# Effective capacitance of the Lieberman sheath: limits and scaling

**Premises.** A planar sheath extends from the plasma at $x=0$ to an electrode of area $A$ at $x=s_m$. Cold, singly charged ions of mass $M$ enter with density $n_0$ and Bohm speed $u_B=(eT_e/M)^{1/2}$, with $T_e$ in volts. They cross without collisions and respond to the time-averaged field alone. Negative ions and ionisation are absent.

The electrons form a sharp step at $s(t)$, sweeping from $0$ to $s_m$ and back each period. The plasma side of the step is neutral and field-free. The electron-free gap $d=s_m-s$ carries the displacement current density $J=-J_0\sin\omega t$, counted toward the electrode. The fundamental $V_1\cos\omega t$ of the plasma-to-electrode voltage $V$ defines $C$:

$$JA=C\,\frac{\mathrm d}{\mathrm dt}(V_1\cos\omega t).$$

**What dimensions decide.** The six quantities $J_0$, $\omega$, $en_0$, $T_e$, $\varepsilon_0$ and $e/M$ involve four independent dimensions, leaving two groups. With $\lambda_D=(\varepsilon_0T_e/en_0)^{1/2}$, $\omega_{pi}=u_B/\lambda_D$ and $s_0=J_0/(en_0\omega)$, choose $\omega/\omega_{pi}$ and

$$H=\frac{s_0^2}{\pi\lambda_D^2}=\frac{J_0^2}{\pi e\varepsilon_0T_e\omega^2n_0}.$$

The coefficient $c=Cs_m/(\varepsilon_0A)$ is a function of these groups.

**The ion profile.** Label each position by the phase $\varphi\in[0,\pi]$ at which the step passes it. Flux conservation relates ion speed and density: $w=u/u_B=n_0/n_i$. Gauss's law and the imposed current give $\mathrm dx/\mathrm d\varphi=s_0w\sin\varphi$ and

$$E=\frac{J_0}{\varepsilon_0\omega}(\cos\omega t-\cos\varphi)$$

for $|\omega t|<\varphi$, with $E=0$ for the rest of the period. The mean field is $\bar E=J_0(\sin\varphi-\varphi\cos\varphi)/(\pi\varepsilon_0\omega)$. Energy conservation, $T_ew\,\mathrm dw/\mathrm dx=\bar E$, becomes $\mathrm dw/\mathrm d\varphi=H(\sin\varphi-\varphi\cos\varphi)\sin\varphi$. With $w(0)=1$,

$$w=1+H\left(\frac\varphi2+\frac\varphi4\cos2\varphi-\frac38\sin2\varphi\right),$$

$$s_m=s_0\int_0^\pi w\sin\varphi\,\mathrm d\varphi=s_0(2+aH),\qquad a=\frac{5\pi}{12}.$$

The mass has dropped out, and with it $\omega/\omega_{pi}$.

**Which gap the fundamental sees.** Since $E$ vanishes at the step, $\mathrm dV/\mathrm dt=Jd/\varepsilon_0$. Multiplying by $\sin\omega t$ and averaging over a period gives

$$C=\frac{\varepsilon_0A}{d_1},\qquad d_1=2\langle d\sin^2\omega t\rangle .$$

Thus $d_1$ is a weighted mean of the gap, and $c=s_m/d_1$ exceeds one. Writing $d$ as an integral over $\varphi$ and exchanging the integrations,

$$d_1=\frac{s_0}{\pi}\int_0^\pi w\sin\varphi\,(\varphi-\sin\varphi\cos\varphi)\,\mathrm d\varphi=s_0(1+bH),\qquad b=\frac{5\pi}{12}-\frac{512}{675\pi}.$$

**Both limits of $H$.** It follows that

$$c=\frac{2+aH}{1+bH}=c_\infty+\frac{2-c_\infty}{1+bH},\qquad c_\infty=\frac ab .$$

- For $H\ll1$ the ions are nearly uniform, and $c=2-(2b-a)H+O(H^2)$, with $2b-a$ = 0.826.
- For $H\gg1$, $c=c_\infty+(2-c_\infty)/(bH)+O(H^{-2})$. The limit is $C$ = 1.226 $\varepsilon_0A/s_m$, and the coefficient of $1/H$ is 0.725.

The coefficient $c$ falls monotonically and is halfway between its limits at the crossover $H=1/b$ = 0.937.

The normalised capacitance $c=Cs_m/(\varepsilon_0A)$ is plotted against $H$, the only parameter it depends on, between its limits $2$ and $c_\infty$ = 1.226. Most of the fall takes place within a decade on either side of the crossover, and $c_\infty$ is approached slowly from above. The plateau near $2$ lies largely to the left of the line at $H$ = 0.073, where $s_m$ is smaller than $\lambda_D$ and the electron step cannot be sharp.

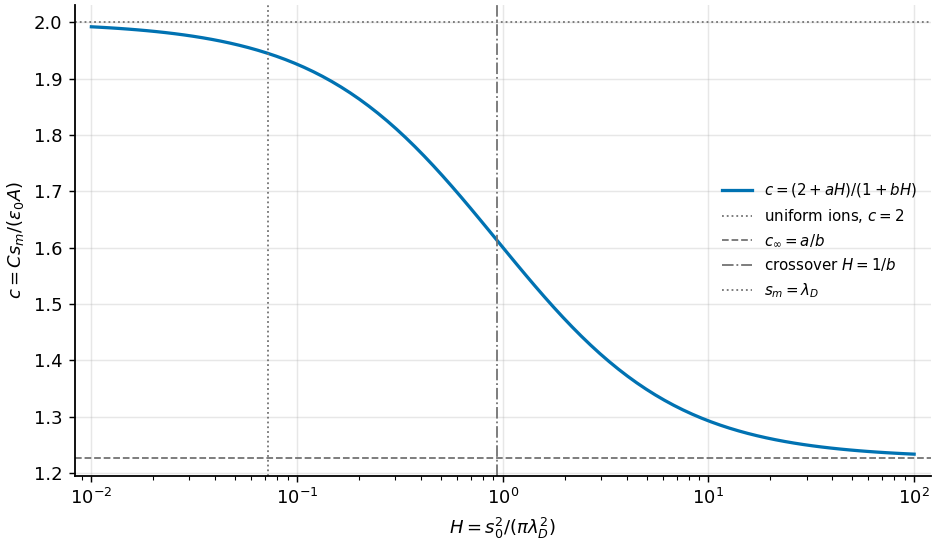

**Two sheaths.** Equal sheaths facing each other across a field-free plasma run half a period apart. In their total voltage $V(t)-V(t+\pi/\omega)$ the even harmonics cancel and the fundamental doubles. The pair therefore has capacitance $C/2$, which tends to 0.613 $\varepsilon_0A/s_m$ for large $H$ and to $\varepsilon_0A/s_m$ for small $H$.

**Scaling depends on what is held fixed.** In terms of current, $C\propto n_0\omega/J_0$ for small $H$ and $C\propto n_0^2T_e\omega^3/J_0^3$ for large $H$.

In terms of voltage, use $V_1=J_0d_1/(\varepsilon_0\omega)=\pi T_eH(1+bH)$. Define $y=bV_1/(\pi T_e)$ and $\ell=\lambda_D(\pi/b)^{1/2}$. Then $bH=(\sqrt{1+4y}-1)/2$ and

$$\frac{d_1}{\ell}=\sqrt{bH}\,(1+bH)\simeq\begin{cases}y^{1/2}\left(1+\tfrac12y\right),&y\ll1,\\ y^{3/4}\left(1+\tfrac14y^{-1/2}\right),&y\gg1.\end{cases}$$

The capacitance passes from $C\propto n_0^{1/2}V_1^{-1/2}$ to $C\propto n_0^{1/2}T_e^{1/4}V_1^{-3/4}$. The crossover $bH=1$ lies at $V_1/T_e$ = 5.89. At fixed $V_1$, $n_0$ and $T_e$, the capacitance is independent of frequency.

**Where the second group returns.** The ion transit time is $\tau_i=\int\mathrm dx/(u_Bw)=2s_0/u_B$, so

$$\omega\tau_i=\frac{2J_0}{en_0u_B}=2\sqrt{\pi H}\,\frac{\omega}{\omega_{pi}}.$$

The mean-field premise, $\omega\tau_i\gg1$, thus also makes the ion current small against $J_0$. Its boundary $\omega\tau_i=1$ lies at $H=\omega_{pi}^2/(4\pi\omega^2)$.

The sharp-step premise requires $s_m/\lambda_D=\sqrt{\pi H}\,(2+aH)\gg1$, and this ratio equals one at $H$ = 0.073. The premises place $H$ well above both boundaries, so $H\to0$ is a formal limit of the model.

**Numbers for a C₄F₈/Ar dielectric etcher.** Take 27.12 MHz and an electrode diameter of 300 mm. The model plasma has assumed values $n_0$ = 2 × 10¹⁰ cm⁻³ and $T_e$ = 3 V, giving $\lambda_D$ = 91.0 µm. Species that each enter at their own Bohm speed share the same $w$, so $C$ is independent of the ion mixture.

For Ar⁺ (40 amu), $\omega/\omega_{pi}$ = 5.77, and $\omega\tau_i=1$ falls at $H$ = 0.0024. For C₂F₄⁺ (100 amu), $\tau_i$ is longer by the factor 1.58. The model gives, for one sheath:

| $V_1$ (V) | $H$ | $s_m$ (mm) | $c$ | $C$ (pF) | $\omega\tau_i$ (Ar⁺) |
|---|---|---|---|---|---|
| 20 | 1.02 | 0.542 | 1.60 | 1840 | 20.6 |
| 100 | 2.72 | 1.48 | 1.42 | 603 | 33.7 |
| 500 | 6.60 | 4.41 | 1.32 | 188 | 52.5 |
| 2000 | 13.6 | 11.8 | 1.28 | 67.5 | 75.5 |

**The width inserted decides the sign of the error.** With the full $s_m$, the formula $c_\infty\varepsilon_0A/s_m$ underestimates $C$ by the fraction $1-c_\infty/c$, which is 7.3 % at 500 V. With the leading-order width $aHs_0$ at the same current, it overestimates $C$ by the fraction $1/(bH)$, here 14 %. Both errors decay as $V_1^{-1/2}$ at large voltage.